# Hillock volume budget: the thickness between the hillocks

Complete relaxation of an equibiaxial compressive stress $\sigma<0$ in a film of thickness $h$ and biaxial modulus $M$ requires a hillock volume per unit area

$$V_0=\frac{2h|\sigma|}{M},$$

provided that the film between the hillocks keeps its stress-free thickness, that is, its number of lattice planes parallel to the substrate. I derive the budget here with that number left free.

## Premises

I take a flat, fully dense film with a free upper surface, bonded to a rigid substrate. The temperature is constant during relaxation, and film plus hillocks conserve their atoms and their stress-free volume per atom. Elasticity is linear, tension is positive, and results are to first order in strain. In the final state both film and hillocks are free of stress. The hillock volume $V$ is what stands above the final flat surface, per unit substrate area, so it is a length.

## Where the assumption enters

Before relaxation the in-plane elastic strain is $-e$, with $e=|\sigma|/M$. I write the normal elastic strain as $+ke$, which defines $k$. If $h_0$ is the stress-free thickness, the geometric thickness is $h=h_0(1+ke)$.

Released from the substrate, a unit area of this film would spread to an area $(1-e)^{-2}$ at thickness $h_0$. After relaxation the same material is shared between a flat layer of thickness $h_f$ and the hillocks:

$$\frac{h_0}{(1-e)^2}=h_f+V. \tag{1}$$

This is one equation for two unknowns, and the assumption supplies the second, $h_f=h_0$. I drop it by writing $h_f=h_0+\delta$, where $\delta$ is the mean thickness of lattice planes added between the hillocks, negative if planes are removed. Expanding (1) gives

$$V=\frac{2h|\sigma|}{M}-\delta. \tag{2}$$

Setting $\delta=0$ recovers $V_0$, and the correction is $-\delta$. The final stress is zero for every $\delta$, so the stress change cannot determine it; I need a condition on the thickness.

The geometric thickness changes by $\Delta h=h_f-h=\delta-keh$. With $\delta=0$ the film therefore thins by $keh$, because it loses its Poisson expansion. Eliminating $\delta$ from (2),

$$V=(2-k)eh-\Delta h. \tag{3}$$

## The elastic coefficients

For a cubic crystal I define $B=C_{11}+2C_{12}$, three times the bulk modulus. Summing the three normal components of Hooke's law in the cube axes shows that the trace of the strain is $2\sigma/B$. Hence

$$(2-k)e=\frac{2|\sigma|}{B},\qquad k=2-\frac{2M}{B}. \tag{4}$$

For a (111) film, each off-diagonal stress component in the cube axes is $-\sigma/3$ and each off-diagonal tensor strain is $(1+k)e/3$. The shear part of Hooke's law then gives $(1+k)e=|\sigma|/(2C_{44})$. Adding this to the first equation of (4) eliminates $k$:

$$M_{111}=\frac{6BC_{44}}{B+4C_{44}}.$$

For a (100) film, zero normal stress gives $k=2C_{12}/C_{11}$, and (4) gives $M_{100}=B(1-C_{12}/C_{11})$. In both orientations the strain is unchanged by rotation about the film normal, so the results also hold for the corresponding fibre textures.

## The correction at fixed geometric thickness

I now replace $\delta=0$ by $\Delta h=0$: the surface between the hillocks ends at the height where it started. Added planes must then make up the lost Poisson expansion, so $\delta=keh$, and (3) and (4) give

$$V=\frac{2h|\sigma|}{B},\qquad \frac{V-V_0}{V_0}=-\frac{k}{2}=\frac{M}{B}-1. \tag{5}$$

The correction is of the same order in strain as $V_0$, so its relative size does not shrink as the stress is reduced.

## Size for silver on fused silica

The film is 300 nm of Ag at 250 °C. I use the compiled room-temperature values $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa (Blaschke), which give $B$ = 311 GPa. The compiled linear expansion coefficient is $\alpha_f$ = 18.9 ppm/K (Kaye and Laby). I assume that all four stay constant with temperature.

I represent the fused silica by a model substrate with an assumed expansion coefficient $\alpha_s$ = 0.5 ppm/K. I also assume a single texture, a stress-free film at 20 °C, and elastic heating through $\Delta T$ = 230 K before relaxation starts. The numbers below belong to this model.

The mismatch strain is $e=(\alpha_f-\alpha_s)\Delta T$ = 0.423 %. Thus $V_0=2he$ = 2.54 nm for either texture.

| Quantity | (111) | (100) |
|---|---|---|
| $M$ (GPa) | 174 | 76.1 |
| Initial compressive stress (MPa) | 735 | 322 |
| $k$ | 0.884 | 1.51 |
| $\delta$ for $\Delta h=0$ (nm) | 1.12 | 1.92 |
| $V$ for $\Delta h=0$ (nm) | 1.42 | 0.621 |
| Reduction from $V_0$ (%) | 44.2 | 75.5 |

For the (111) film with $\delta=0$, evaluating (1) without expansion, at the same linear elastic strains, raises $V$ above $V_0$ by 0.26 %. That is less than a hundredth of the correction in (5).

By (2), a gain of planes amounting to 0.85 % of the film thickness takes up all the displaced silver and leaves no hillock volume, while an equal loss doubles it. For $V_0$ to give the hillock volume to within a tenth of itself, $|\delta|$ must stay below 0.25 nm. Holding the geometric thickness fixed exceeds that bound in both textures, and in the (111) film it lowers the budget from 2.54 nm to 1.42 nm.

How much hillock volume remains when planes are added between the hillocks or removed from there? I plot (2) for the 300 nm silver film at the mismatch strain $e$ = 0.423 %, where both textures share one line that passes through $V_0$ at $\delta=0$. Fixed geometric thickness selects a different point on it for each texture, marked by the vertical lines: $V$ = 1.42 nm for (111), and only 0.621 nm for (100), which has more Poisson expansion to make up.

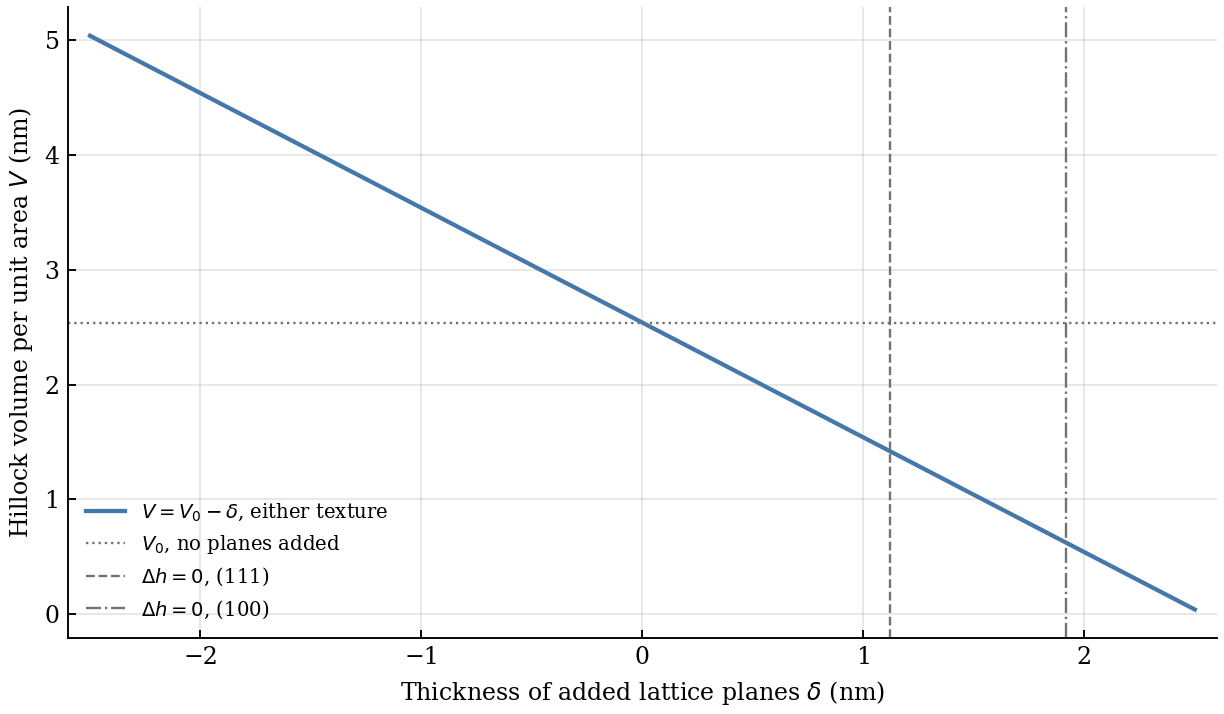

